\section*{Question}

A batch chamber for atomic layer deposition is filled with tetrakis(ethylmethylamido)hafnium (TEMAHf), and its valves are then closed. At the moment of closing, $t=0$, the gas holds $r$ precursor molecules for each reactive site, and every site is free. The coverage $\theta(t)$ is the fraction of sites that have reacted by time $t$.

\begin{enumerate}
\item[(a)] Find the rate at which precursor molecules strike unit area of surface.
\item[(b)] Set up the differential equation for $\theta(t)$.
\item[(c)] Solve it for $r\neq 1$.
\item[(d)] Solve it for $r=1$, and show that the two solutions join continuously.
\item[(e)] Find the final coverage and the time needed to reach a chosen coverage. Compare this time with that of an exposure at constant precursor density.
\item[(f)] Evaluate the exposure time for a TEMAHf dose with $r=5$.
\end{enumerate}

\section*{Premises and symbols}

\begin{enumerate}
\item The chamber has a fixed gas volume $V$ and a uniform, constant temperature $T$. After $t=0$ no molecule enters or leaves it. The precursor does not react or decompose in the gas.
\item The gas is well mixed. The precursor number density $n(t)$ is the same everywhere, and the precursor velocities follow the Maxwell distribution up to the surface.
\item The total reactive area, on wafers and chamber walls together, is $A$. It carries $\sigma$ equivalent sites per unit area, so the number of sites is $N_{\mathrm s}=\sigma A$.
\item Uptake is irreversible and of Langmuir type. One molecule consumes one site. A molecule that strikes a surface of coverage $\theta$ reacts with probability $\beta(1-\theta)$, where $\beta$ is a constant with $0<\beta\le 1$. A molecule that does not react returns to the gas.
\item Reaction products are volatile. They neither occupy sites nor react further.
\item The numbers of molecules and sites are large enough to be treated as continuous variables that follow their mean rates.
\end{enumerate}

The number of precursor molecules in the gas is $N(t)=n(t)V$, and its initial value is $N_0=rN_{\mathrm s}$. The mass of a molecule is $m$, its mean speed is $v$, and $k_{\mathrm B}$ is the Boltzmann constant.

\section*{Solution}

\subsection*{(a) Impingement rate (4 marks)}

Let $w$ be the velocity component directed towards the surface, and let $a=m/(2k_{\mathrm B}T)$. The Maxwell distribution of this one component is
\begin{equation}
g(w)=\sqrt{\frac{a}{\pi}}\;e^{-aw^2},\qquad -\infty<w<\infty .
\label{eq:maxwell}
\end{equation}
Molecules with component $w>0$ reach the surface within a short time $dt$ if they lie within a distance $w\,dt$ of it. Their number per unit area is $n\,g(w)\,dw\,w\,dt$. Division by $dt$ and integration over all $w>0$ give the flux
\begin{equation}
J=n\int_0^\infty w\,g(w)\,dw
 =n\sqrt{\frac{a}{\pi}}\;\frac{1}{2a}
 =\frac{n}{2\sqrt{\pi a}} .
\label{eq:flux1}
\end{equation}
The mean speed follows from the Maxwell distribution of the speed $c$:
\begin{equation}
v=4\pi\left(\frac{a}{\pi}\right)^{3/2}\int_0^\infty c^3e^{-ac^2}\,dc
 =4\pi\left(\frac{a}{\pi}\right)^{3/2}\frac{1}{2a^2}
 =\frac{2}{\sqrt{\pi a}}
 =\sqrt{\frac{8k_{\mathrm B}T}{\pi m}} .
\label{eq:speed}
\end{equation}
Comparison of \eqref{eq:flux1} with \eqref{eq:speed} yields
\begin{equation}
J=\frac{n v}{4}.
\label{eq:flux}
\end{equation}

\subsection*{(b) Rate equation (4 marks)}

By premise 2 every surface element receives the same flux. All elements start with zero coverage and obey the same rate law, so they share one coverage $\theta(t)$.

The number of reactions per unit time is the number of impacts per unit time, $AJ$, multiplied by the reaction probability $\beta(1-\theta)$. Each reaction raises the number of occupied sites, $N_{\mathrm s}\theta$, by one. Hence
\begin{equation}
N_{\mathrm s}\frac{d\theta}{dt}
 =A\,\frac{nv}{4}\,\beta(1-\theta)
 =K\,n\,(1-\theta),
\qquad K=\frac{A\beta v}{4}.
\label{eq:uptake}
\end{equation}
The constant $K$ has the dimension of volume per time.

Each reaction also removes one molecule from the gas. Because the chamber is closed, the sum of gaseous and reacted precursor molecules is conserved:
\begin{equation}
N(t)+N_{\mathrm s}\theta(t)=rN_{\mathrm s}
\quad\Longrightarrow\quad
n(t)=\frac{N_{\mathrm s}}{V}\,\bigl[r-\theta(t)\bigr].
\label{eq:balance}
\end{equation}
Substitution of \eqref{eq:balance} into \eqref{eq:uptake} cancels $N_{\mathrm s}$. With the dimensionless time
\begin{equation}
s=\frac{Kt}{V}
\label{eq:s}
\end{equation}
the rate equation and its initial condition become
\begin{equation}
\frac{d\theta}{ds}=(r-\theta)(1-\theta),\qquad \theta(0)=0 .
\label{eq:ode}
\end{equation}
The factor $1-\theta$ describes the loss of free sites, and the factor $r-\theta$ describes the depletion of the gas.

\subsection*{(c) Solution for $r\neq1$ (6 marks)}

\textbf{Separation is permitted.} The right-hand side of \eqref{eq:ode} is a polynomial in $\theta$, so by the Picard--Lindel\"of theorem two different solutions cannot meet. The constants $\theta=1$ and $\theta=r$ both satisfy the differential equation. The solution that starts at $\theta=0$ therefore stays below the smaller of $1$ and $r$ at every finite time. Both factors remain positive, and division by them is allowed:
\begin{equation}
\int_0^{\theta}\frac{dx}{(r-x)(1-x)}=s .
\label{eq:separated}
\end{equation}

\textbf{Partial fractions.} Since $(r-x)-(1-x)=r-1$,
\begin{equation}
\frac{1}{(r-x)(1-x)}
=\frac{1}{r-1}\left[\frac{1}{1-x}-\frac{1}{r-x}\right].
\label{eq:partial}
\end{equation}
The two integrals are
\begin{equation}
\int_0^\theta\frac{dx}{1-x}=-\ln(1-\theta),\qquad
\int_0^\theta\frac{dx}{r-x}=\ln\frac{r}{r-\theta}.
\label{eq:logs}
\end{equation}
Their difference, inserted into \eqref{eq:separated}, gives
\begin{equation}
\ln\frac{r-\theta}{r(1-\theta)}=(r-1)s .
\label{eq:implicit}
\end{equation}

\textbf{Solving for the coverage.} Define
\begin{equation}
E=e^{(r-1)s}=\exp\!\left[\frac{(r-1)Kt}{V}\right].
\label{eq:E}
\end{equation}
Exponentiation of \eqref{eq:implicit} and multiplication by $r(1-\theta)$ give
\begin{equation}
rE(1-\theta)=r-\theta
\quad\Longrightarrow\quad
\theta\,(rE-1)=r(E-1).
\label{eq:linear}
\end{equation}
For $r>1$ one has $E\ge1$ and thus $rE-1>0$. For $0<r<1$ one has $E\le1$ and thus $rE-1<0$. The bracket does not vanish in either case, so
\begin{equation}
\boxed{\;\theta(t)=\frac{r(E-1)}{rE-1},\qquad r\neq1\;}
\label{eq:result}
\end{equation}

\textbf{Check by substitution.} From \eqref{eq:result},
\begin{equation}
1-\theta=\frac{r-1}{rE-1},\qquad
r-\theta=\frac{rE(r-1)}{rE-1}.
\label{eq:factors}
\end{equation}
Since $dE/ds=(r-1)E$, the chain rule gives
\begin{equation}
\frac{d\theta}{ds}
=\frac{r(rE-1)-r^2(E-1)}{(rE-1)^2}\,(r-1)E
=\frac{rE(r-1)^2}{(rE-1)^2},
\label{eq:check}
\end{equation}
which is the product of the two expressions in \eqref{eq:factors}. At $s=0$, $E=1$ and $\theta=0$. Both parts of \eqref{eq:ode} are satisfied.

\subsection*{(d) Solution for $r=1$ (4 marks)}

With equal numbers of molecules and sites, \eqref{eq:ode} reduces to $d\theta/ds=(1-\theta)^2$. The constant solution $\theta=1$ again cannot be reached in a finite time, so separation is permitted:
\begin{equation}
s=\int_0^\theta\frac{dx}{(1-x)^2}
=\frac{1}{1-\theta}-1
=\frac{\theta}{1-\theta}.
\label{eq:equal1}
\end{equation}
Solving for $\theta$ gives
\begin{equation}
\boxed{\;\theta(t)=\frac{s}{1+s},\qquad s=\frac{Kt}{V},\qquad r=1\;}
\label{eq:equal}
\end{equation}

To join this to \eqref{eq:result}, set $r=1+\delta$ and hold $s$ fixed. Then $E=1+\delta s+O(\delta^2)$, and
\begin{align}
r(E-1)&=\delta s+O(\delta^2),\\
rE-1&=\delta(1+s)+O(\delta^2).
\end{align}
The common factor $\delta$ cancels in the quotient. As $\delta\to0$, \eqref{eq:result} tends to \eqref{eq:equal} from either side.

\subsection*{(e) Final coverage and exposure time (4 marks)}

\textbf{Final coverage.} For $r>1$, $E\to\infty$ as $t\to\infty$, and \eqref{eq:result} gives $\theta\to1$. For $r<1$, $E\to0$ and $\theta\to r$. For $r=1$, \eqref{eq:equal} gives $\theta\to1$. Together,
\begin{equation}
\theta(\infty)=\min(1,r).
\label{eq:final}
\end{equation}
A dose with $r<1$ leaves the fraction $1-r$ of the sites free, however long the valves stay closed.

The approach to saturation also depends on $r$. For $r>1$, \eqref{eq:factors} shows that the free fraction $1-\theta$ tends to $[(r-1)/r]\,e^{-(r-1)s}$ at large $s$, an exponential decay. For $r=1$ the free fraction is $1/(1+s)$, an algebraic decay.

The coverage $\theta$ is plotted against the dimensionless time $s=Kt/V$ for the doses $r=1/2$, 1, 2 and 5. The curve for $r=1/2$ levels off towards $\theta=1/2$, while those for $r=2$ and $r=5$ soon come close to full coverage. The curve for $r=1$ has the same limit as these two but is still visibly below it at the right edge.

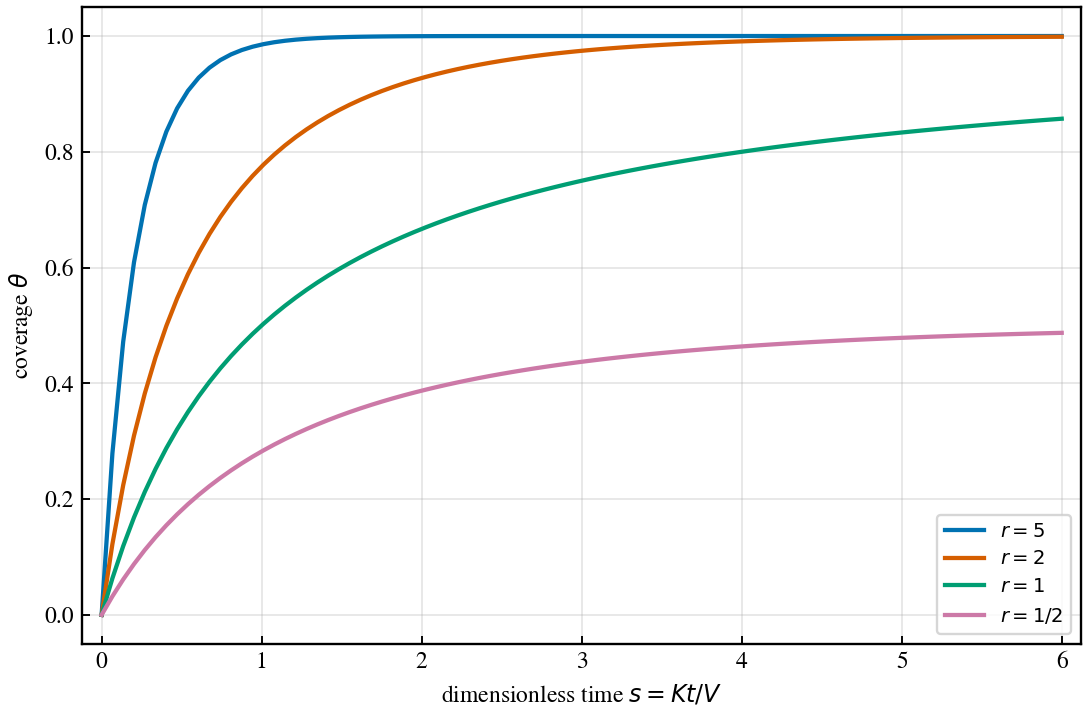

\textbf{Exposure time.} For $r>1$ and a target coverage $0<\theta<1$, \eqref{eq:implicit} with \eqref{eq:s} gives
\begin{equation}
t_\theta=\frac{V}{(r-1)K}\,\ln\frac{r-\theta}{r(1-\theta)} .
\label{eq:time}
\end{equation}

\textbf{Comparison with constant density.} Suppose that the precursor density is held at its initial value $n_0=rN_{\mathrm s}/V$. Equation \eqref{eq:uptake} then becomes $d\theta/ds=r(1-\theta)$. Its solution with $\theta(0)=0$, and the corresponding time, are
\begin{equation}
\theta=1-e^{-rs},\qquad
t_\theta^{\mathrm c}=\frac{V}{rK}\,\ln\frac{1}{1-\theta}.
\label{eq:constant}
\end{equation}
For $0<x<\theta$ the integrand in \eqref{eq:separated} exceeds $1/[r(1-x)]$, because $r-x<r$. Hence $t_\theta>t_\theta^{\mathrm c}$: depletion of the closed gas lengthens the exposure.

The two laws coincide in the limit of large excess. With $u=rs$ held fixed and $r\to\infty$, $E=e^{u(1-1/r)}\to e^u$, and
\begin{equation}
\theta=\frac{E-1}{E-1/r}\;\longrightarrow\;\frac{e^u-1}{e^u}=1-e^{-u}.
\label{eq:excess}
\end{equation}

\subsection*{(f) TEMAHf exposure with $r=5$ (3 marks)}

\textbf{Data.} The model chamber has $V=$ 0.1 m$^3$, $A=$ 15 m$^2$ and $T=$ 520 K. The molecular mass of TEMAHf is 410.9 amu. The reaction probability on a free surface is assumed to be $\beta=$ 0.0001, and the site density is assumed to be $\sigma=$ 2.5 nm$^{-2}$. The target coverage is $\theta=$ 0.99.

\textbf{Initial pressure.} The ideal-gas law with $N_0=r\sigma A$ gives the precursor pressure that corresponds to $r=5$:
\begin{equation}
p_0=\frac{r\sigma A k_{\mathrm B}T}{V}.
\label{eq:pressure}
\end{equation}
Its value is 13.5 Pa.

\textbf{Rate constant.} Equation \eqref{eq:speed} gives a mean speed $v$ of 164 m/s. With \eqref{eq:uptake}, $K$ is 0.0614 m$^3$/s, and $K/V$ is 0.614 s$^{-1}$.

\textbf{Exposure time.} The argument of the logarithm in \eqref{eq:time} is 80.2. The closed-valve exposure must therefore last
\begin{equation}
t_\theta=\frac{V}{4K}\,\ln\frac{5-\theta}{5(1-\theta)} ,
\label{eq:answer}
\end{equation}
which is 1.79 s. At constant precursor density, \eqref{eq:constant} would give 1.50 s. Depletion lengthens the exposure by the factor 1.19.

\textbf{Precursor balance.} By \eqref{eq:balance}, the fraction $\theta/r$ of the dose has reacted at this time, which is 19.8\,\%. The precursor partial pressure has fallen to $p_0(1-\theta/r)$, or 10.8 Pa. These times and pressures belong to the model chamber with the assumed $\beta$ and $\sigma$.